SOLUTION KEY: PULL-IN LIMIT ON THE PHASE OF AN ELECTROMECHANICAL PHASE SHIFTER

QUESTION

A doped polysilicon plate, the perturber, hangs on springs above a fixed, doped silicon wire waveguide. A voltage V between plate and wire pulls the plate down, and the smaller gap g raises the effective index of the light in the wire. Find the least upper bound of the phase shift that can be held stably by a fixed voltage. Find the voltage that a given phase requires, and the rest gap that makes the bound largest. Evaluate the results for a model device at a vacuum wavelength of 1310 nm.

PREMISES AND CONVENTIONS

P1. The plate is rigid, stays parallel to the wire and moves along the gap direction alone. Its gap g is uniform over the length L. At V = 0 the gap is g₀.

P2. The springs are linear with total stiffness k. The plate has mass m and feels a viscous drag with coefficient c > 0.

P3. Plate and wire are equipotential electrodes of facing area A, separated by vacuum. Fringing fields are left out, so the capacitance is C = ε₀A/g. The electrical gap and the optical gap are the same length g.

P4. The optical force on the plate is set to zero.

P5. Over the gaps used, the effective index is n_eff(g) = n₀ + B exp(−g/d), with B > 0 and d > 0. The voltage acts on the index through g alone.

P6. The optical field varies as exp[i(βz − ωt)], with β = 2πn_eff/λ and λ the vacuum wavelength. The phase shift Δφ is the change of βL from its value at V = 0. It is positive when the index rises. The optical path outside the length L adds no change.

P7. "Stable voltage control" means that V is held fixed and the plate rests at an equilibrium to which it returns after any sufficiently small displacement.

PART 1. FORCE ON THE PLATE (4 marks)

Let the gap change by dg at fixed V. The charge is Q = CV, so the source supplies the energy V dQ = V² dC. The energy stored in the field, CV²/2, changes by V² dC/2. The difference is the mechanical work done by the electrostatic force F_e on the plate:

F_e dg = V² dC − V² dC/2 = V² dC/2.

With dC/dg = −ε₀A/g² this gives

F_e = −ε₀AV²/(2g²).   (1)

The minus sign means that the force acts towards smaller g, for either sign of V. From here on V ≥ 0 is taken.

The springs exert the force k(g₀ − g), counted positive towards larger g. The net static force is therefore

N(g) = k(g₀ − g) − ε₀AV²/(2g²),   (2)

and the equation of motion is m g̈ + c ġ = N(g).

PART 2. EQUILIBRIA AND THEIR STABILITY (6 marks)

An equilibrium satisfies N(g) = 0, which is

ε₀AV² = 2k g²(g₀ − g).   (3)

The left side is not negative, so every equilibrium lies in 0 < g ≤ g₀.

Let g = g_e + x, where g_e is an equilibrium and x is small. To first order in x the equation of motion becomes

m ẍ + c ẋ − N′(g_e) x = 0.

A trial solution x ∝ exp(rt) gives m r² + c r − N′(g_e) = 0. If N′(g_e) < 0, all three coefficients are positive, both roots have negative real parts, and the plate returns. If N′(g_e) > 0, the product of the roots is negative, one root is real and positive, and the plate runs away. The sign of N′ thus decides stability wherever N′ is not zero.

Differentiation of (2) gives

N′(g) = −k + ε₀AV²/g³.

Inserting (3) removes the voltage:

N′(g_e) = −k + 2k(g₀ − g_e)/g_e = −k(3g_e − 2g₀)/g_e.   (4)

Hence an equilibrium with g_e > 2g₀/3 is stable, and one with g_e < 2g₀/3 is unstable. The point g_e = 2g₀/3 has N′ = 0 and needs the separate treatment in Part 3.

PART 3. THE PULL-IN POINT (5 marks)

Equation (3) gives the voltage that belongs to each equilibrium gap. The derivative of its right side with respect to g is

2k g(2g₀ − 3g).

This is positive for 0 < g < 2g₀/3 and negative for 2g₀/3 < g ≤ g₀. The right side of (3) therefore has its largest value at g = 2g₀/3, where g²(g₀ − g) = 4g₀³/27. The corresponding voltage is the pull-in voltage:

V_PI = √[8k g₀³/(27 ε₀A)].   (5)

Three consequences follow.

First, for V > V_PI equation (3) has no solution, so no equilibrium exists.

Second, on the interval 2g₀/3 < g ≤ g₀ the voltage is a continuous and strictly decreasing function of g. As V rises from 0 towards V_PI, the stable gap falls continuously from g₀ towards 2g₀/3. Every gap in this interval is reached by exactly one voltage in 0 ≤ V < V_PI.

Third, the end point itself is not stable. At V = V_PI the net force (2) becomes

N(g) = k(g₀ − g) − 4k g₀³/(27g²).

Over the common denominator g² the numerator is −k(g³ − g₀g² + 4g₀³/27), and the cubic factorises:

N(g) = −(k/g²)(g − 2g₀/3)²(g + g₀/3).   (6)

This is negative on both sides of g = 2g₀/3. A plate released from rest at a slightly smaller gap is pushed further towards the wire, with no other equilibrium to stop it. The gap 2g₀/3 is thus a limit that stable control approaches and does not attain.

The set of stable gaps is

2g₀/3 < g ≤ g₀.   (7)

PART 4. THE PHASE LIMIT (4 marks)

By P5 and P6 the phase shift at gap g is

Δφ(g) = (2πL/λ)[n_eff(g) − n_eff(g₀)] = (2πLB/λ)[exp(−g/d) − exp(−g₀/d)].   (8)

The constant n₀ cancels. Since B and d are positive, Δφ grows strictly as g falls. Its least upper bound over the stable gaps (7) is therefore its value at the excluded end point g = 2g₀/3:

φ_lim = (2πLB/λ)[exp(−2g₀/(3d)) − exp(−g₀/d)].

Taking out the factor exp(−g₀/d) gives the required result:

φ_lim = (2πLB/λ) exp(−g₀/d) [exp(g₀/(3d)) − 1].   (9)

Because Δφ is continuous in g, stable voltage control reaches every phase in 0 ≤ Δφ < φ_lim and no other phase. The stiffness k and the area A do not occur in (9). They set the voltage scale (5), while the phase limit depends on the rest gap and the optical quantities.

PART 5. PHASE AS A FUNCTION OF VOLTAGE (6 marks)

Define s = g/g₀ and v = V/V_PI. Dividing (3) by its value at pull-in gives

s²(1 − s) = 4v²/27.   (10)

The stable branch has 2/3 < s ≤ 1. Substitute s = (1 + 2 cos θ)/3, which maps 0 ≤ θ < π/3 one to one onto this branch. Then

s²(1 − s) = (2/27)(1 − cos θ)(1 + 2 cos θ)².

Multiplying out gives

(1 − cos θ)(1 + 2 cos θ)² = 1 + 3 cos θ − 4 cos³θ = 1 − cos 3θ = 2 sin²(3θ/2).

Equation (10) therefore reduces to sin²(3θ/2) = v². On the stable branch 3θ/2 lies between 0 and π/2, so the positive root applies and θ = (2/3) arcsin v. The stable gap is

g(V) = (g₀/3){1 + 2 cos[(2/3) arcsin(V/V_PI)]}.   (11)

Together, (8) and (11) give the phase at any voltage below pull-in.

The slope follows from the chain rule. From (11), ds/dv = −(4/9) sin θ/√(1 − v²), and hence

dΔφ/dV = (2πLB/λ)(g₀/d) exp(−g/d) · 4 sin θ/[9 V_PI √(1 − v²)].   (12)

As V approaches V_PI, sin θ approaches √3/2 while √(1 − v²) approaches zero. The slope grows without bound, although the phase itself stays below φ_lim.

For a required phase φ with 0 ≤ φ < φ_lim, (8) can be inverted:

g_φ = −d ln[exp(−g₀/d) + φλ/(2πLB)].   (13)

With s_φ = g_φ/g₀, equation (10) gives the voltage:

V_φ = V_PI √[27 s_φ²(1 − s_φ)/4].   (14)

PART 6. THE BEST REST GAP (4 marks)

Keep L, B, d and λ fixed and vary g₀, with the exponential law P5 taken to hold over all the gaps considered. Put q = exp(−g₀/(3d)), so that 0 < q < 1 for g₀ > 0. Equation (9) becomes

φ_lim = (2πLB/λ) q²(1 − q).

The derivative of q²(1 − q) is q(2 − 3q). It is positive below q = 2/3 and negative above, so the maximum lies at q = 2/3 and equals 4/27. Therefore

g₀,best = 3d ln(3/2),   φ_lim ≤ 8πLB/(27λ).   (15)

A rest gap smaller than g₀,best loses phase because the stable travel g₀/3 is too short. A larger one loses phase because the plate moves where the exponential is weak.

A stable phase shift of π requires φ_lim > π. By (15) this demands L > 27λ/(8B) whatever the rest gap. For a stated rest gap, (9) demands

L > λ/{2B[exp(−2g₀/(3d)) − exp(−g₀/d)]}.   (16)

PART 7. NUMERICAL ILLUSTRATION (6 marks)

The model device is a polysilicon perturber above a silicon wire. Its given data are:

λ = 1310 nm
L = 0.1 mm
facing width = 500 nm
g₀ = 150 nm

Its assumed parameters are:

B = 0.1
d = 50 nm
k = 5 N/m

The results below belong to this model.

Pull-in. The stable gaps end at 2g₀/3 = 100 nm. The facing area is A = L × width, and (5) gives V_PI = 3.36 V.

Phase limit. The prefactor is 2πLB/λ = 48.0 rad. The difference of exponentials at the two ends of the stable travel is 0.0855. Their product, equation (9), is

φ_lim = 4.10 rad = 1.31 π.

The limit exceeds π, so this device can hold a stable π shift. By (16) the length needed for this at the stated rest gap is more than 0.0766 mm, a condition that the given L meets.

Phase at a chosen voltage. At V = 0.9 V_PI, equation (11) gives g = 123 nm, and (8) gives Δφ = 1.68 rad. This is a fraction 0.409 of the limit.

Voltage for a π shift. Equation (13) with φ = π gives g = 108 nm, which lies above the pull-in gap. Equation (14) then gives V = 3.33 V, or 0.9898 V_PI. The slope there, from (12), is 12.5 rad/V.

Best rest gap. With the same L, B and d, (15) gives g₀,best = 60.8 nm and a largest phase limit of 7.11 rad.

The optimisation of the rest gap in Part 6 is illustrated by plotting φ_lim from (9) against g₀, with L = 0.1 mm, B = 0.1, d = 50 nm and λ = 1310 nm held fixed and P5 taken to hold over the whole range. The limit rises steeply to its maximum at g₀,best and then falls more gradually. The stated rest gap of 150 nm lies on the falling side, where the limit is still above π.

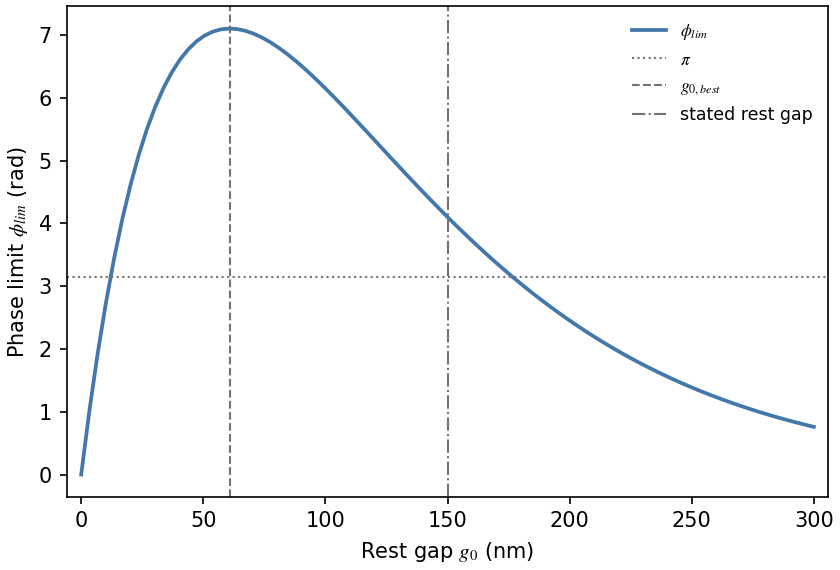

Answer for the stated rest gap: stable voltage control gives 0 ≤ Δφ < 4.10 rad.